# How do I get the uptake rates of co-dosed Hf and Zr amides from the metal deposited per cycle?

## Question

I am modelling the atomic layer deposition of hafnium zirconium oxide, with a Hf amide (A) and a Zr amide (B) dosed together in one pulse. I assume that a molecule of A takes one surface site and a molecule of B takes two. With $v$ the fraction of sites still free, the molecular uptake rates per initial site are $av$ for A and $bv^2$ for B. The unknowns are the rate coefficients $a$ and $b$ and the number $N$ of sites per unit area.

The data below were made for this exercise and rounded as measurements would be. $H$ and $Z$ are the numbers of Hf and Zr atoms deposited per unit area in one cycle. The Hf partial pressure and the temperature are the same in all runs.

| Run | Pulse length (s) | Zr pressure relative to run 1 | $H$ (nm⁻²) | $Z$ (nm⁻²) |
|---|---|---|---|---|
| 1 | 6.0 | 1 | 2.52 | 0.238 |
| 2 | 0.40 | 1 | 1.49 | not given |
| 3 | 6.0 | 5 | 1.65 | 0.664 |

Each $H$ has a standard error of 1%, each $Z$ one of 2%, and the short pulse length one of 0.01 s. The errors are independent, and the pressure factor is taken as free of error.

Run 1 has $Z/H$ = 0.0944. Is that the ratio $b/a$? How do I find $N$, $a$ and $b$ with their errors? And can the data test my assumption about the two sites?

## Answer

In your model $b/a$ is more than twice the $Z/H$ of a saturated pulse such as run 1, because the Zr uptake falls off faster than the Hf uptake as the surface fills. Run 1 fixes $N$ and $b/a$, run 2 then sets the time scale, and run 3 is left over as a test.

### Premises

The results hold under the following premises, and they describe the model amides so defined.

- Every cycle starts with $N$ free sites per unit area. The oxidant step restores all of them and removes no metal.
- Each adsorbed molecule carries one metal atom, and it neither desorbs nor is displaced.
- The free sites stay well mixed, so the chance that a given pair is free is $v^2$ throughout the pulse.
- The partial pressures are constant during the pulse. The coefficient $b$ is proportional to the Zr pressure, and $a$ does not depend on it.

Let $\theta_A$ and $\theta_B$ count adsorbed molecules per initial site, so that $H=N\theta_A$ and $Z=N\theta_B$. Then

$$\frac{d\theta_A}{dt}=av,\qquad \frac{d\theta_B}{dt}=bv^2,\qquad v=1-\theta_A-2\theta_B .$$

With the scaled time $\tau=at$ and the ratio $x=2b/a$, the free fraction obeys

$$\frac{dv}{d\tau}=-v(1+xv),\qquad v(0)=1. \tag{1}$$

Subscripts 1, 2 and 3 label the runs. Values of $b$ and $x$ without a subscript refer to the Zr pressure of runs 1 and 2.

### What a saturated pulse deposits

Dividing $d\theta_A/d\tau=v$ by (1) removes the time and gives $d\theta_A=-dv/(1+xv)$. Saturation takes $v$ from 1 to 0, so the final coverages are

$$n_A=\int_0^1\frac{dv}{1+xv}=\frac{\ln(1+x)}{x}=\frac{a}{2b}\ln\!\left(1+\frac{2b}{a}\right),\qquad n_B=\frac{1-n_A}{2}. \tag{2}$$

They depend on $a$ and $b$ through their ratio, so saturated runs cannot give the two coefficients separately.

At any instant, $d\theta_B/d\theta_A=(b/a)v$. Summed over the pulse, this becomes

$$\frac{Z}{H}=\frac{b}{a}\,\bar v,\qquad \bar v=\frac{1}{n_A}\int_0^1\frac{v\,dv}{1+xv}. \tag{3}$$

Here $\bar v$ is the mean free fraction at which a Hf atom was taken up. The weight $1/(1+xv)$ decreases with $v$, so every $v$ above $1/2$ counts for less than its mirror value $1-v$. Hence $\bar v<1/2$ and $b/a>2Z/H$. As $x\to0$ the weight becomes uniform and $\bar v\to1/2$, so the factor of two persists even for a trace of Zr.

### Site density and rate ratio from run 1

I take the long pulses as saturated and check this once $a$ is known. Every site is then occupied, which gives

$$N=H_1+2Z_1,\qquad n_A=\frac{H_1}{H_1+2Z_1}. \tag{4}$$

The data yield $N$ = 2.996 nm⁻² and $n_A$ = 0.8411.

The integral in (2) falls continuously and strictly from 1 at $x=0$ towards 0 as $x\to\infty$. Every pair of positive $H_1$ and $Z_1$ therefore determines one positive $x$. To write it in closed form, put $w=-n_A(1+x)$, which turns $\ln(1+x)=n_Ax$ into

$$we^{w}=-n_Ae^{-n_A}.$$

This equation has two real solutions. The first, $w=-n_A$, is the root $x=0$ introduced by multiplying (2) by $x$. The second has $w<-1$ and lies on the lower branch $W_{-1}$ of the Lambert function:

$$x=-1-\frac{1}{n_A}\,W_{-1}\!\left(-n_Ae^{-n_A}\right). \tag{5}$$

For run 1, $x$ = 0.400, so $b/a$ = 0.200. The mean free fraction in (3) is $\bar v$ = 0.472, and its product with $b/a$ returns your $Z/H$.

### The two rates from run 2

Equation (1) is linear in $1/v$, since $d(1/v)/d\tau=1/v+x$. Its solution is $1/v=(1+x)e^{\tau}-x$. With $u=1-e^{-\tau}$ we have $v=(1-u)/(1+xu)$ and $du=(1-u)\,d\tau$, so the Hf coverage integrates to

$$\theta_A=\int_0^{\tau}v\,d\tau'=\int_0^u\frac{du'}{1+xu'}=\frac{\ln(1+xu)}{x}. \tag{6}$$

Run 2 has the same $N$ and $x$ as run 1. Its coverage is $\theta_A=H_2/N$, and inverting (6) gives

$$u=\frac{e^{x\theta_A}-1}{x},\qquad a=-\frac{\ln(1-u)}{t_2},\qquad b=\frac{ax}{2}. \tag{7}$$

A finite positive $a$ requires $0<u<1$, which is equivalent to $0<H_2<H_1$. The data satisfy this, with $\theta_A$ = 0.497, $u$ = 0.550 and $\tau$ = 0.799. The short pulse ends with a free fraction $v$ = 0.369, and the coefficients are $a$ = 2.00 s⁻¹ and $b$ = 0.400 s⁻¹.

The saturation premise can now be checked. Since $1+xu\ge1$, the free fraction obeys $v\le e^{-at}$ at any Zr pressure, and for the long pulses this bound is 6.2 × 10⁻⁶. The remaining sites could take at most $Nv$ further Hf atoms or $Nv/2$ further Zr atoms per unit area. In runs 1 and 3 both amounts are below a hundredth of the corresponding standard errors.

### How the errors carry through

I work to first order in the data errors and write $\delta\ln y=\delta y/y$. If a result $y$ depends on independent data $d_i$ with relative standard errors $\varepsilon_i$, then

$$\delta\ln y=\sum_i c_i\,\delta\ln d_i,\qquad \varepsilon_y^2=\sum_i c_i^2\varepsilon_i^2. \tag{8}$$

Because $N$ and $x$ both come from $H_1$ and $Z_1$, each result has to be traced back to the raw data before anything is squared.

**Site density.** Differentiating (4) and using $2Z_1/N=1-n_A$ gives

$$\delta\ln N=n_A\,\delta\ln H_1+(1-n_A)\,\delta\ln Z_1. \tag{9}$$

**Rate ratio.** From $n_A=H_1/N$ and (9),

$$\delta n_A=-n_A(1-n_A)\,(\delta\ln Z_1-\delta\ln H_1).$$

The derivative of (2) gives a second expression for the same change,

$$\delta n_A=-\left(n_A-\frac{1}{1+x}\right)\delta\ln x .$$

Equating them, and noting that $\delta\ln(b/a)=\delta\ln x$, we get

$$\delta\ln x=K\,(\delta\ln Z_1-\delta\ln H_1),\qquad K=\frac{n_A(1-n_A)}{n_A-1/(1+x)}. \tag{10}$$

For run 1, $K$ = 1.05, and $K\to1$ as $x\to0$. A small Zr content thus does not amplify the relative error of $Z/H$ on its way into $b/a$.

**Absolute rates.** Equation (6) has the partial derivatives

$$\frac{\partial\theta_A}{\partial\tau}=v,\qquad x\frac{\partial\theta_A}{\partial x}=\frac{u}{1+xu}-\theta_A .$$

Solving the total differential of $\theta_A$ for the change in $\tau$ gives

$$\delta\ln\tau=P\,\delta\ln\theta_A+Q\,\delta\ln x,\qquad P=\frac{\theta_A}{v\tau},\qquad Q=\frac{1}{v\tau}\left(\theta_A-\frac{u}{1+xu}\right).$$

For run 2, $P$ = 1.69 and $Q$ = 0.157. Now insert $\delta\ln\theta_A=\delta\ln H_2-\delta\ln N$ and $\delta\ln a=\delta\ln\tau-\delta\ln t_2$, together with (9) and (10):

$$\delta\ln a=P\,\delta\ln H_2-(Pn_A+QK)\,\delta\ln H_1+\left[QK-P(1-n_A)\right]\delta\ln Z_1-\delta\ln t_2. \tag{11}$$

The coefficients for $b$ follow from $\delta\ln b=\delta\ln a+\delta\ln x$. The table lists all the $c_i$ and the relative errors from (8), with a relative timing error of 2.5%.

| Result | $H_1$ | $Z_1$ | $H_2$ | $t_2$ | Relative error (%) |
|---|---|---|---|---|---|
| $N$ | 0.84 | 0.16 | 0 | 0 | 0.9 |
| $b/a$ | -1.05 | 1.05 | 0 | 0 | 2.4 |
| $a$ | -1.59 | -0.10 | 1.69 | −1 | 3.4 |
| $b$ | -2.64 | 0.95 | 1.69 | −1 | 4.4 |

The inferred parameters of the model are therefore:

- $N$ = 3.00 ± 0.03 nm⁻²
- $b/a$ = 0.200 ± 0.005
- $a$ = 2.00 ± 0.07 s⁻¹
- $b$ = 0.400 ± 0.018 s⁻¹

In each of the last three rows of the table, the coefficients of $H_1$, $Z_1$ and $H_2$ add up to zero. A calibration factor common to all areal densities therefore rescales $N$ and leaves $a$ and $b$ unchanged.

The errors of $a$ and $b$ are correlated. Their relative covariance is $\sum_i c_i^{(a)}c_i^{(b)}\varepsilon_i^2$, which gives a correlation coefficient of 0.85. Adding their relative errors in quadrature would assign 5.6% to $b/a$ instead of 2.4%, because it counts contributions, such as those of $H_2$ and $t_2$, that cancel in the ratio.

### How long the short pulse should be

Since $v$ decreases with time, the integral in (6) exceeds $v\tau$, so $P>1$. For long pulses $\theta_A\to n_A$ while $v\tau\to0$, and $P$ grows without bound. For short pulses the relative timing error $\sigma_t/t_2=a\sigma_t/\tau$ diverges instead, where $\sigma_t$ is the fixed standard error of the pulse length.

The error of $a$ therefore has a minimum at an intermediate length. Minimising (8) numerically, with the coefficients (11) at the inferred $a$ and $x$ and with unchanged relative errors of the areal densities, puts it at $t_2$ = 0.48 s. The error there is 3.32%, compared with 3.41% for your pulse and 10.5% for a pulse with $\tau=3$.

### Testing the model with run 3

Run 3 has not been used so far. Its Zr pressure is higher by the factor $\lambda$ = 5, so the model requires the same $N$ and $x_3=\lambda x$. Applying (4), (5), (9) and (10) to it gives $N$ = 2.98 ± 0.03 nm⁻² and, scaled back to the pressure of run 1, $b/a=x_3/(2\lambda)$ = 0.196 ± 0.005. Each agrees with run 1 to within one standard error of the difference.

The site count and the rate law can also be tested separately.

**Site count.** Suppose that B takes $m$ sites. At saturation $H+mZ=N$, whatever the rate laws are, so the two saturated runs give

$$m=\frac{H_1-H_3}{Z_3-Z_1},\qquad \delta m=\frac{\delta H_1-\delta H_3+m\,(\delta Z_1-\delta Z_3)}{Z_3-Z_1}.$$

Adding the four independent contributions in quadrature yields $m$ = 2.04 ± 0.10. This is within one standard error of 2 and more than five standard errors from 1.

**Rate law.** Suppose instead that the uptake of B were $bv$. Then $d\theta_B/d\theta_A=b/a$ throughout the pulse, for any site count, and $Z/H$ would be proportional to the Zr pressure. The double ratio $(Z_3/H_3)/(Z_1/H_1)$ would equal $\lambda$ = 5, whereas the data give 4.26. The logarithm of this double ratio has the standard error $\sqrt{2(\varepsilon_H^2+\varepsilon_Z^2)}$ = 0.032. It falls short of $\ln\lambda$ by 5.1 standard errors, so the data reject the linear law at that level.

### The dose for equal amounts of Hf and Zr

A saturated film with $Z=H$ needs $n_A=n_B=1/3$, and (2) then requires $x$ = 5.71. The Zr pressure must be 14.3 ± 0.3 times that of run 1, where the relative error is that of the inferred $b/a$. Scaling the pressure in proportion to the desired $Z/H$ would suggest a factor of 10.6, for which (2) gives a Zr fraction $Z/(H+Z)$ of 0.438 instead of $1/2$. At equal amounts the model deposits $2N/3$ = 2.00 metal atoms per nm² in each cycle, compared with 2.76 in run 1.

The plot below shows the saturated $Z/H$ from (2) against the Zr pressure, with the Hf pressure fixed and $b/a$ scaled in proportion from its value of 0.200 in run 1. The curve approaches half the rate ratio for a trace of Zr and falls further below that limit as the pressure rises, reaching $Z=H$ only at a factor of 14.3. Run 1 lies on the curve by construction, whereas run 3 is an independent test.

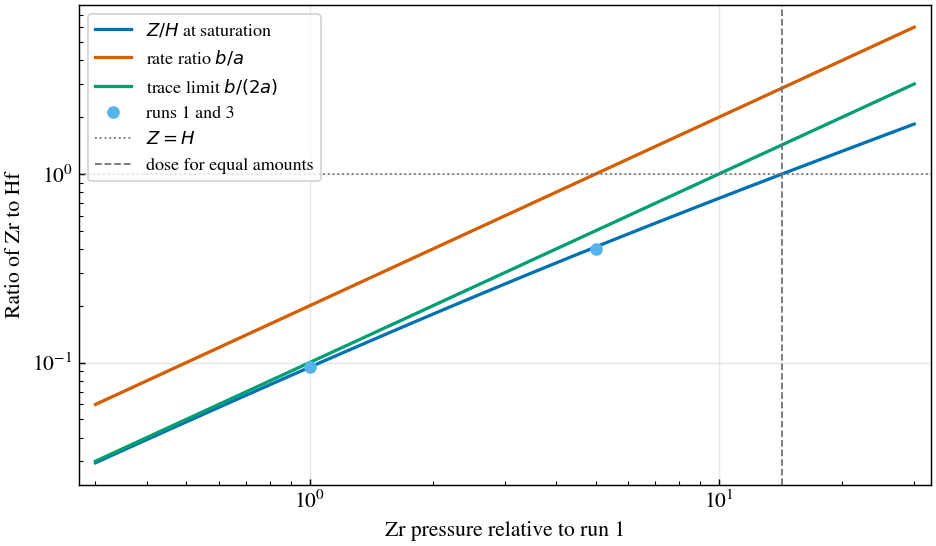

